# Appendix: Equilibrium depth of a V-pit on a threading dislocation

**Premises and conventions.** A threading dislocation runs along the $c$ axis of a hexagonal crystal and ends on a flat basal surface. Around its end the surface may open into a pointed pit: an inverted pyramid with a regular hexagonal mouth, six equivalent facets and its apex on the dislocation. The following conventions hold throughout.

- $d$ is the depth of the apex below the flat surface, and the film is thicker than $d$.
- $\theta$ is the acute angle between a facet and the basal plane.
- $\gamma_c$ and $\gamma_f$ are the free energies per area of the basal surface and of the facets. Both are independent of $d$.
- $E_l$ is the energy released per length of dislocation removed. It is independent of $d$ in Problems 1 to 5, and Problem 6 also treats a case in which it varies.
- Crystal and vapour are in equilibrium, so moving atoms from the pit volume to the vapour costs no bulk free energy.
- Facet edges and the apex carry no energy of their own.

Energies are counted from the flat surface with the dislocation running up to it.

## Problem 1. Areas of the pit

Express the mouth area $A_c$ and the total facet area $A_f$ through $d$ and $\theta$.

**Solution.** Cut the pit by a vertical plane that contains the dislocation and the midpoint of one side of the mouth. The cut shows a right triangle with vertical leg $d$ and horizontal leg $\rho$, the inradius of the hexagon. The hypotenuse is inclined at $\theta$, so

$$\rho = d\cot\theta .$$

A regular hexagon of inradius $\rho$ has the side $s=2\rho/\sqrt3$. Measure $y$ from the centre towards the midpoint of a side. The width of the hexagon at right angles to this direction falls linearly from $2s$ at $y=0$ to $s$ at $y=\rho$, so it equals $(4\rho-2y)/\sqrt3$. Both halves together give

$$A_c = 2\int_0^{\rho}\frac{4\rho-2y}{\sqrt3}\,dy = 2\sqrt3\,\rho^2 = 2\sqrt3\,d^2\cot^2\theta .$$

Each facet is a triangle with base $s$ and slant height $\sqrt{\rho^2+d^2}=\rho/\cos\theta$. Six of them have the area

$$A_f = 6\cdot\frac12\cdot\frac{2\rho}{\sqrt3}\cdot\frac{\rho}{\cos\theta} = \frac{2\sqrt3\,d^2\cot^2\theta}{\cos\theta}=\frac{A_c}{\cos\theta}.$$

The second form states that the facets project onto the mouth, each with the factor $\cos\theta$.

## Problem 2. Energy of a pit of given depth

Find the energy change $\Delta E(d)$ when the pit opens, and identify the combination of surface energies that controls it.

**Solution.** Opening the pit makes three changes:

1. The basal area $A_c$ disappears, which contributes $-\gamma_cA_c$.
2. The facet area $A_f$ appears, which contributes $+\gamma_fA_f$.
3. A length $d$ of dislocation disappears, which contributes $-E_l d$.

With the areas of Problem 1 the sum is

$$\Delta E(d) = -E_l d + 2\sqrt3\,\cot^2\theta\;\Gamma\,d^2,\qquad \Gamma=\frac{\gamma_f}{\cos\theta}-\gamma_c .$$

The quantity $\Gamma$ is the net surface cost per area of mouth. The gain is linear in $d$ and the cost is quadratic. For $E_l>0$ the initial slope is $\Delta E'(0)=-E_l<0$, so within these premises a pit starts to open without a barrier.

## Problem 3. Equilibrium depth

Minimise $\Delta E(d)$ over $d\ge0$. State when a minimum exists and how much energy the pit gains there.

**Solution.** The first two derivatives are

$$\Delta E'(d)=-E_l+4\sqrt3\,\cot^2\theta\;\Gamma\,d,\qquad \Delta E''(d)=4\sqrt3\,\cot^2\theta\;\Gamma .$$

If $\Gamma>0$, the second derivative is positive and the single zero of the first is the minimum:

$$\boxed{\,d^*=\frac{E_l}{4\sqrt3\,\cot^2\theta\left(\dfrac{\gamma_f}{\cos\theta}-\gamma_c\right)}\,}$$

If $\Gamma\le0$, both terms of $\Delta E$ favour a larger pit or leave it free to grow. The energy then falls without bound as $d$ grows, and no equilibrium depth exists. The condition for a finite pit is therefore $\gamma_f>\gamma_c\cos\theta$.

At the minimum, $2\sqrt3\cot^2\theta\,\Gamma\,d^*=E_l/2$. The surface cost thus takes back half of the released line energy, and

$$\Delta E(d^*)=-\frac12E_l d^* .$$

At fixed surface energies and fixed $\theta$, the depth is proportional to $E_l$ and the energy gain to $E_l^2$.

## Problem 4. Inclination of the facets

The facets are $\{10\bar11\}$ planes of a hexagonal lattice with parameters $a$ and $c$. Find $\theta$ in general, and then for the ideal axial ratio $c/a=\sqrt{8/3}$.

**Solution.** The plane $(10\bar11)$ cuts the $a_1$ axis at distance $a$ and the $c$ axis at height $c$, and it is parallel to $a_2$. Its trace in the basal plane is a line parallel to $a_2$ through the end of the vector $\mathbf a_1$. Since $\mathbf a_1$ and $\mathbf a_2$ enclose 120°, this trace lies at the distance $a\sin120^\circ=\sqrt3\,a/2$ from the origin. The plane rises by $c$ over that distance, so

$$\tan\theta=\frac{2c}{\sqrt3\,a}.$$

The ideal ratio gives $\tan^2\theta=32/9$, hence

$$\cot^2\theta=\frac{9}{32},\qquad \frac1{\cos\theta}=\sqrt{1+\frac{32}{9}} ,$$

and $\theta=$ 62.1°. The equilibrium depth becomes

$$d^*=\frac{8E_l}{9\sqrt3\;\Gamma}.$$

## Problem 5. Line energy of a mixed dislocation along $c$

A straight dislocation along $c$ has the Burgers vector $\mathbf a+\mathbf c$. Its screw part has length $b_s=c$ and its edge part length $b_e=a$. Find the elastic energy per length between the radii $r_0$ and $R$ from the stiffnesses $C_{11}$, $C_{12}$ and $C_{44}$. Use linear elasticity and the field of a line in an unbounded crystal.

**Solution.** Use cylindrical coordinates $(r,\varphi,z)$ with $z$ along $c$. A hexagonal crystal is elastically isotropic in the basal plane, with the in-plane shear stiffness $C_{66}=(C_{11}-C_{12})/2$.

*Screw part.* The displacement $u_z=b_s\varphi/2\pi$ gives the single shear strain $\gamma_{\varphi z}=b_s/(2\pi r)$. The energy density is $\tfrac12C_{44}\gamma_{\varphi z}^2$, and

$$E_s=\int_{r_0}^{R}\frac12C_{44}\left(\frac{b_s}{2\pi r}\right)^2 2\pi r\,dr=\frac{C_{44}b_s^2}{4\pi}\ln\frac{R}{r_0}.$$

*Edge part: the field.* Define

$$S=C_{11}+C_{12},\qquad K_e=\frac{C_{11}^2-C_{12}^2}{2C_{11}},$$

and take the plane-strain displacements

$$u_r=D\left[\frac{\varphi\cos\varphi}{K_e}-\frac{\sin\varphi}{S}\ln\frac r{r_0}\right],$$

$$u_\varphi=D\left[\frac{\cos\varphi}{S}\left(1-\ln\frac r{r_0}\right)-\frac{\varphi\sin\varphi+\cos\varphi}{K_e}\right].$$

The normal strains $\varepsilon_{rr}=\partial_ru_r$ and $\varepsilon_{\varphi\varphi}=(u_r+\partial_\varphi u_\varphi)/r$ both equal $-D\sin\varphi/(Sr)$. The shear strain is

$$\gamma_{r\varphi}=\frac{\partial_\varphi u_r-u_\varphi}{r}+\partial_ru_\varphi=\frac{2D\cos\varphi}{r}\left(\frac1{K_e}-\frac1S\right)=\frac{D\cos\varphi}{C_{66}\,r}.$$

The last step uses $1/K_e=1/(C_{11}+C_{12})+1/(C_{11}-C_{12})$. The stresses are therefore

$$\sigma_{rr}=\sigma_{\varphi\varphi}=-\frac{D\sin\varphi}{r},\qquad \sigma_{r\varphi}=\frac{D\cos\varphi}{r}.$$

They satisfy both equilibrium equations,

$$\partial_r\sigma_{rr}+\frac{\partial_\varphi\sigma_{r\varphi}+\sigma_{rr}-\sigma_{\varphi\varphi}}{r}=0,\qquad \partial_r\sigma_{r\varphi}+\frac{\partial_\varphi\sigma_{\varphi\varphi}+2\sigma_{r\varphi}}{r}=0 .$$

On going from $\varphi=0$ to $\varphi=2\pi$, $u_r$ jumps by $2\pi D/K_e$ and $u_\varphi$ returns to its value. The jump has to have the magnitude $b_e$, which fixes $D=K_eb_e/2\pi$.

*Edge part: the energy.* The energy density is half the sum of stress times strain:

$$w=\frac{\sigma_{rr}^2}{C_{11}+C_{12}}+\frac{\sigma_{r\varphi}^2}{C_{11}-C_{12}} .$$

Over a full turn, $\sin^2\varphi$ and $\cos^2\varphi$ each integrate to $\pi$, so

$$\int_0^{2\pi}w\,r\,d\varphi=\frac{\pi D^2}{K_e\,r}=\frac{K_eb_e^2}{4\pi r},\qquad E_e=\frac{K_eb_e^2}{4\pi}\ln\frac R{r_0}.$$

*Sum.* The screw part has out-of-plane shears and the edge part in-plane strains. The elastic energy of a hexagonal crystal contains no product of the two kinds, so the energies add:

$$E_l=\frac{C_{44}c^2+K_ea^2}{4\pi}\ln\frac{R}{r_0}.$$

Both terms are positive. At common radii the mixed line thus has a larger energy than the edge line or the screw line alone. The core energy is included by treating $r_0$ as an effective inner radius.

## Problem 6. Pit on a mixed dislocation in GaN

Apply the results to a mixed dislocation in GaN, and compare its pit with those of the edge and screw lines. Then test the choice of the outer radius $R$.

**Data.** The compiled stiffnesses of wurtzite GaN are $C_{11}=$ 390 GPa and $C_{44}=$ 105 GPa (Oses 2018, temperature not stated). The other inputs are assumed parameters of the model:

| Assumed parameter | Value |
|---|---|
| $C_{12}$ | 140 GPa |
| $a$ | 0.32 nm |
| $c/a$ | $\sqrt{8/3}$ |
| effective inner radius $r_0$ | 0.2 nm |
| outer radius $R$ | 6 nm |
| $\gamma_f$, facets $\{10\bar11\}$ | 1.2 J/m² |
| $\gamma_c$, basal surface | 2.0 J/m² |

The depths below are therefore results of this model.

**Solution.** *Surface cost.* A finite pit requires $\gamma_f$ to exceed $\gamma_c\cos\theta=$ 0.937 J/m², and the assumed value does. The net cost per mouth area is $\Gamma=$ 0.561 J/m².

*Line energy.* The edge stiffness is $K_e=$ 170 GPa and the screw Burgers vector has the length $c=$ 0.523 nm. Problem 5 gives the line energies, and the formula of Problem 4 turns them into depths:

| Line along $c$ | Burgers vector | $E_l$ (eV/nm) | $d^*$ (nm) |
|---|---|---|---|
| edge | $\mathbf a$ | 29.4 | 4.31 |
| screw | $\mathbf c$ | 48.4 | 7.10 |
| mixed | $\mathbf a+\mathbf c$ | 77.8 | 11.4 |

The equilibrium pit on the mixed dislocation is 11.4 nm deep, and opening it lowers the energy by $E_ld^*/2=$ 444 eV. Its line energy is 2.65 times that of the edge line, and its pit is deeper by the same factor. Because $d^*$ is linear in $E_l$, the mixed depth is the sum of the edge and screw depths at common $r_0$ and $R$.

How does the line energy change the depth of the equilibrium pit and the energy it gains? The plot shows $\Delta E(d)$ for the three lines, with $\gamma_f=$ 1.2 J/m², $\gamma_c=$ 2.0 J/m², the ideal axial ratio and the common radii $r_0=$ 0.2 nm and $R=$ 6 nm held fixed. From edge to screw to mixed, the minimum moves to larger $d$, and the energy gained there grows faster than the depth, from 63.3 eV for the edge line to 444 eV for the mixed line.

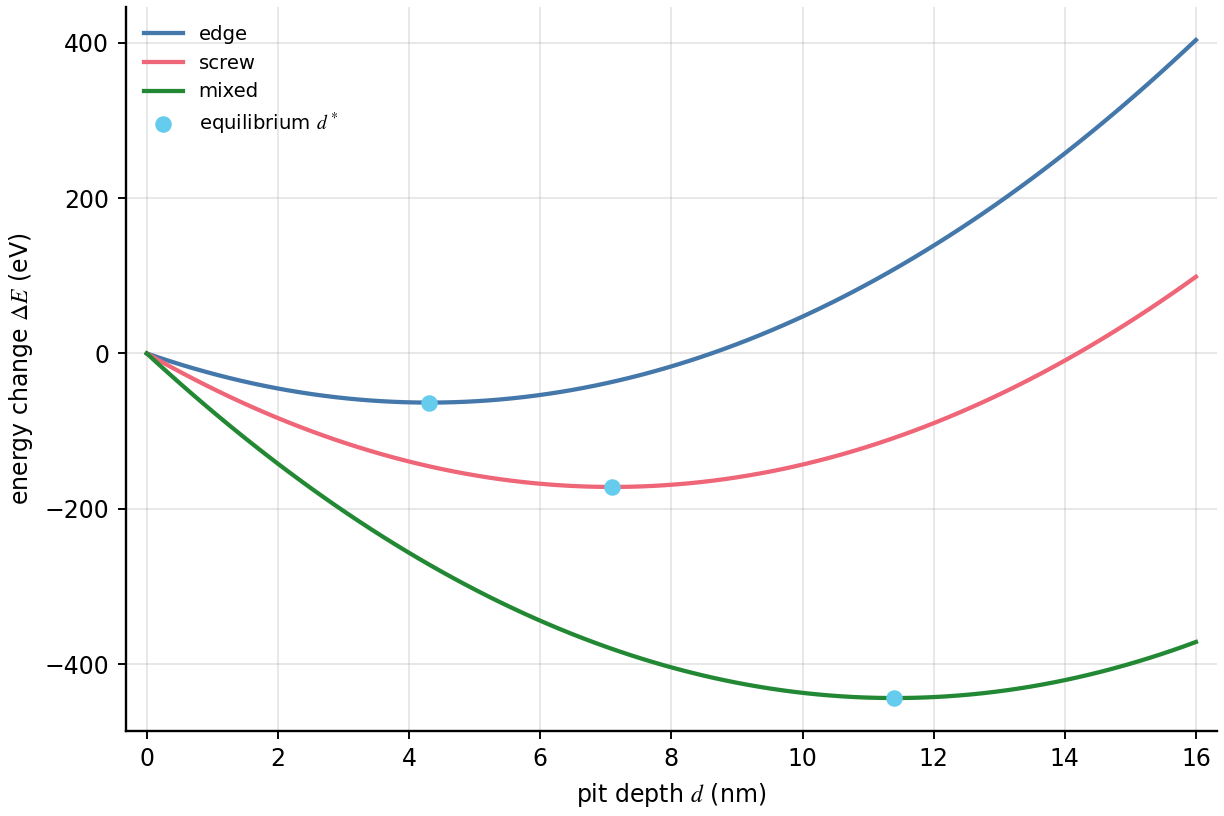

*Test of the outer radius.* The mouth of the mixed pit has the inradius $\rho^*=d^*\cot\theta=$ 6.05 nm, which differs from $R$ by 0.77 %. To see what this agreement means, let each horizontal slice of the pit release the elastic energy stored between $r_0$ and the slice's own inradius, and nothing where that inradius is below $r_0$. With $k=(C_{44}c^2+K_ea^2)/4\pi$, the total release $W$ for $d\cot\theta>r_0$ is

$$W(d)=\int_{r_0\tan\theta}^{d}k\ln\frac{z\cot\theta}{r_0}\,dz,\qquad W'(d)=k\ln\frac{d\cot\theta}{r_0}.$$

Here $z$ is the height of the slice above the apex. Replacing $E_ld$ by $W(d)$ in $\Delta E$ gives the stationarity condition

$$k\ln\frac{d\cot\theta}{r_0}=4\sqrt3\,\cot^2\theta\;\Gamma\,d .$$

This is the condition of Problem 3 with $E_l$ evaluated at $R=d\cot\theta$. At a stationary depth the second derivative of the energy is

$$\frac{k}{d}\left(\ln\frac{d\cot\theta}{r_0}-1\right),$$

so the point is a minimum when the logarithm exceeds 1. Solving the condition for the mixed line gives such a minimum at $d=$ 11.4 nm, compared with 11.4 nm from the constant line energy. For the mixed line, the assumed $R$ thus matches the inradius of the mouth that it produces. For the edge and screw lines the inradii of the mouths are smaller than $R$, and their tabulated depths rest on the common outer radius as a premise.